IMAGE SHIFT OF A CHARGED DEFECT AT MID-FILM

Model and conventions

I take an oxide film between two ideal metal planes at z = 0 and z = t, both held at zero potential. The oxide is a uniform, isotropic, linear dielectric of relative permittivity κ right up to the planes. One defect of charge q = Ze sits at z = t/2, with e > 0, and the film holds no other charge. SI units throughout; ρ is the lateral distance from the axis through the defect.

The quantity I want is

ΔU = (electrostatic energy of the charge in the film) − (energy of the same charge in unbounded oxide of the same κ).

The claim is

ΔU = −q² ln 2 / (4π ε₀ κ t).

The minus sign means that the electrodes stabilise the charge, whatever its sign.

For numbers I use a model high-permittivity gate oxide with t = 4 nm and an assumed static κ = 25. The defect is a model interstitial acceptor with assumed charge states Z = 0, −1 and −2.

Route 1: image charges and charging work

Step 1, the images. I replace the metal by more of the same oxide and put charges

qₙ = (−1)ⁿ q at zₙ = t/2 + n t, n = 0, ±1, ±2, …

The term n = 0 is the defect itself. Reflection in the plane z = 0 sends zₙ to −zₙ = z₋ₙ₋₁, where the charge has the opposite sign. On that plane the terms n and −n−1 therefore cancel in pairs. Reflection in z = t sends zₙ to 2t − zₙ = z₁₋ₙ, again with the opposite sign, so the potential vanishes there too.

Step 2, convergence and uniqueness. For a point in the film, |z − t/2| ≤ t/2 ≤ |z − 3t/2|. The distances to the charges thus grow along n = 0, 1, 2, …, and likewise along n = −1, −2, …. Each half of the chain is an alternating series with terms that fall to zero, so it converges, and its remainder is no larger than the first term left out. This makes the convergence uniform in the film away from the defect, and the sum satisfies Laplace's equation there.

The same bound gives |φ| ≤ 2|q|/(4π ε₀ κ ρ), so φ vanishes at large ρ. The difference of two potentials with the same point charge, zero values on both planes and zero limit at large ρ is harmonic in the whole film. By the maximum principle it is zero. The image potential is therefore the potential in the film.

Step 3, the induced potential at the defect. I drop n = 0, which is the potential in unbounded oxide. The remaining charges lie at distances |n|t, two for each |n|:

φ_ind = [q/(4π ε₀ κ)] · 2 Σₙ₌₁^∞ (−1)ⁿ/(n t)
      = −2q ln 2 / (4π ε₀ κ t),

because Σₙ₌₁^∞ (−1)ⁿ/n = −ln 2.

Step 4, the energy. I build the charge up as λq, with λ running from 0 to 1. By linearity the induced potential at stage λ is λφ_ind. The charge that flows onto the planes comes from a reservoir at zero potential and costs no work. The extra work compared with unbounded oxide is

ΔU = ∫₀¹ λ φ_ind q dλ = ½ q φ_ind = −q² ln 2 / (4π ε₀ κ t).

The factor ½ enters because the images grow together with the charge.

Route 2: field energy, one lateral wave at a time

Here I use neither images nor the induced potential. I calculate the energy stored in the field, in the film and in unbounded oxide, and subtract.

Step 1, a charge with finite energy. I spread q over the plane z = t/2 as a Gaussian of width s:

σ(ρ) = q exp(−ρ²/2s²) / (2π s²).

With the convention σ_k = ∫ d²ρ σ(ρ) exp(−i k·ρ), its transform is σ_k = q exp(−k²s²/2). Both field energies are finite for s > 0, and I let s go to zero after the subtraction.

Step 2, the field in the film. Away from the charged plane each component obeys φ_k″ = k²φ_k. With zero potential on the metal,

φ_k = A sinh(kz) for z ≤ t/2,
φ_k = A sinh(k(t − z)) for z ≥ t/2.

Gauss's law at the charged plane requires the slope to jump by −σ_k/(ε₀κ). The jump is −2Ak cosh(kt/2), hence

A = σ_k / [2 ε₀ κ k cosh(kt/2)].

Step 3, the energy of one component in the film. The field energy is (ε₀κ/2) ∫ |∇φ|² d³r. By Parseval's theorem this is ∫ d²k/(2π)² w_k, with

w_k = (ε₀κ/2) ∫₀ᵗ (|φ_k′|² + k²|φ_k|²) dz.

The two halves of the film contribute equally, and cosh² + sinh² of kz equals cosh(2kz), so

w_k(film) = ε₀κ A² k² ∫₀^(t/2) cosh(2kz) dz
          = (ε₀κ/2) A² k sinh(kt)
          = σ_k² tanh(kt/2) / (4 ε₀ κ k).

Step 4, the same component in unbounded oxide. Now φ_k = B exp(−k|z − t/2|), and the slope condition gives B = σ_k/(2ε₀κk). The energy is

w_k(bulk) = ε₀κ · 2k²B² ∫₀^∞ exp(−2ku) du = σ_k² / (4 ε₀ κ k).

Step 5, the difference. I use d²k = 2πk dk and 1 − tanh(kt/2) = 2/(exp(kt) + 1), then set x = kt:

ΔU(s) = −[q²/(8π ε₀ κ)] ∫₀^∞ exp(−k²s²) [1 − tanh(kt/2)] dk
      = −[q²/(4π ε₀ κ t)] ∫₀^∞ exp(−x²s²/t²) / (exp(x) + 1) dx.

For every s the integrand lies below 1/(exp(x) + 1), which is integrable, so the limit s → 0 may be taken inside the integral. An antiderivative of 1/(exp(x) + 1) is −ln(1 + exp(−x)), and the integral from 0 to ∞ is ln 2. Therefore

ΔU = −q² ln 2 / (4π ε₀ κ t),

as in Route 1.

This route also tells me what a finite lateral width does. Since 1 − exp(−y) ≤ y, and ∫₀^∞ x²/(exp(x) + 1) dx = 3ζ(3)/2, the stabilisation falls by a fraction of at most

[3ζ(3)/(2 ln 2)] (s/t)².

For an assumed s = 0.2 nm in the model film, the bound is 0.65 percent and direct integration gives 0.64 percent.

From energies to charge-transition levels

Let E_Z be the formation energy in charge state Z with the Fermi level at the oxide valence-band edge. I take that edge at mid-film with the defect neutral. At Fermi level E_F the formation energy is E_Z + Z E_F. The level L(Z/Z′) is the E_F at which two charge states cost the same:

L(Z/Z′) = (E_Z′ − E_Z)/(Z − Z′).

I assume that the film changes E_Z by the image term alone, with the same static κ for each relaxed charge state. Writing

Δ = e² ln 2 / (4π ε₀ κ t),

I have δE_Z = −Z²Δ, and so

δL(Z/Z′) = (Z² − Z′²)Δ/(Z − Z′) = (Z + Z′)Δ.

The shift of a level thus depends on both charge states. The level (+1/0) moves up by Δ, and (0/−1) moves down by Δ.

In the model film Δ = 9.98 meV. The charge state −2 is stabilised by 4Δ = 39.9 meV. Relative to bulk oxide, the acceptor levels move as follows:

(0/−1): down by Δ = 9.98 meV
(0/−2): down by 2Δ = 20.0 meV
(−1/−2): down by 3Δ = 29.9 meV

The separation L(−1/−2) − L(0/−1) shrinks by 2Δ, so the electrodes favour the second electron more than the first.

Because Δ varies as 1/t, I can ask at what thickness the (−1/−2) shift equals k_B T. Setting 3Δ = k_B T gives

t* = 3e² ln 2 / (4π ε₀ κ k_B T),

which is 4.63 nm at 300 K for the assumed κ. The 4 nm film is thinner than this, so its (−1/−2) shift exceeds k_B T.

Below what film thickness does the shift of each acceptor level exceed k_B T? The plot shows the three downward shifts against t, with κ = 25 and T = 300 K held fixed. The curves cross k_B T at 1.54 nm for (0/−1), 3.09 nm for (0/−2) and t* = 4.63 nm for (−1/−2), and each shift exceeds k_B T in films thinner than its crossing.

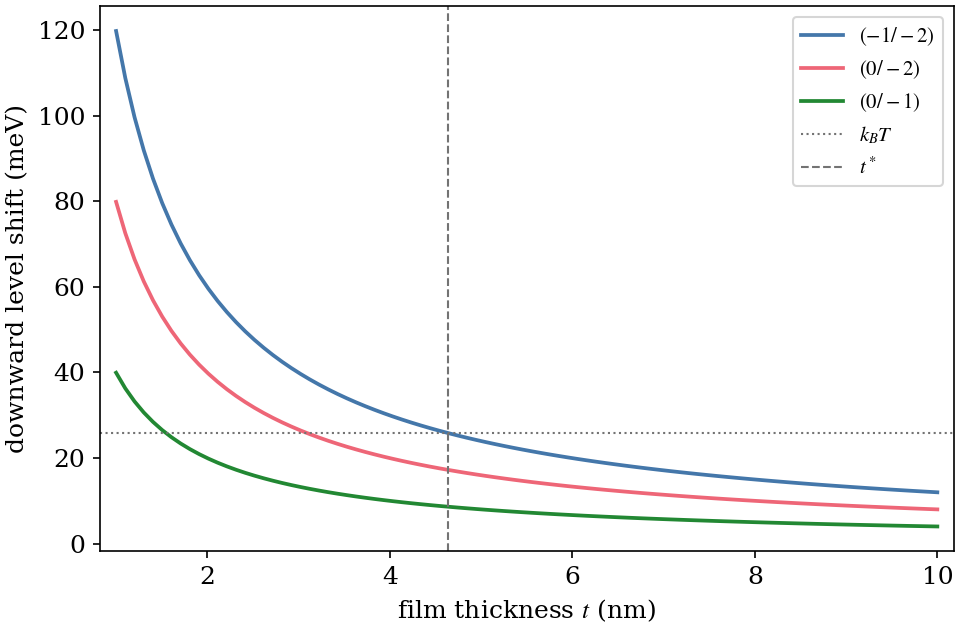

What each route assumes

Both routes need parallel, unbounded, ideally conducting planes at a common potential, and one local, linear, isotropic κ throughout the film. Both compare with an isolated defect in unbounded oxide of the same κ.

Route 1 treats the defect as a point charge. It needs the mirror symmetry of the two planes to place the images, and uniqueness of the potential to identify the image field with the real one. Its energy step needs linear response at every stage of charging.

Route 2 needs a film that is uniform along the planes, so that lateral waves do not mix. It starts from a charge spread within the mid-plane and reaches the point charge as a limit. Its energy step needs the quadratic field energy of a linear dielectric, with the planes at zero potential so that the reservoir adds no term.

The step to transition levels rests on a further premise, common to both: the short-range part of the formation energy is the same in the film as in bulk oxide.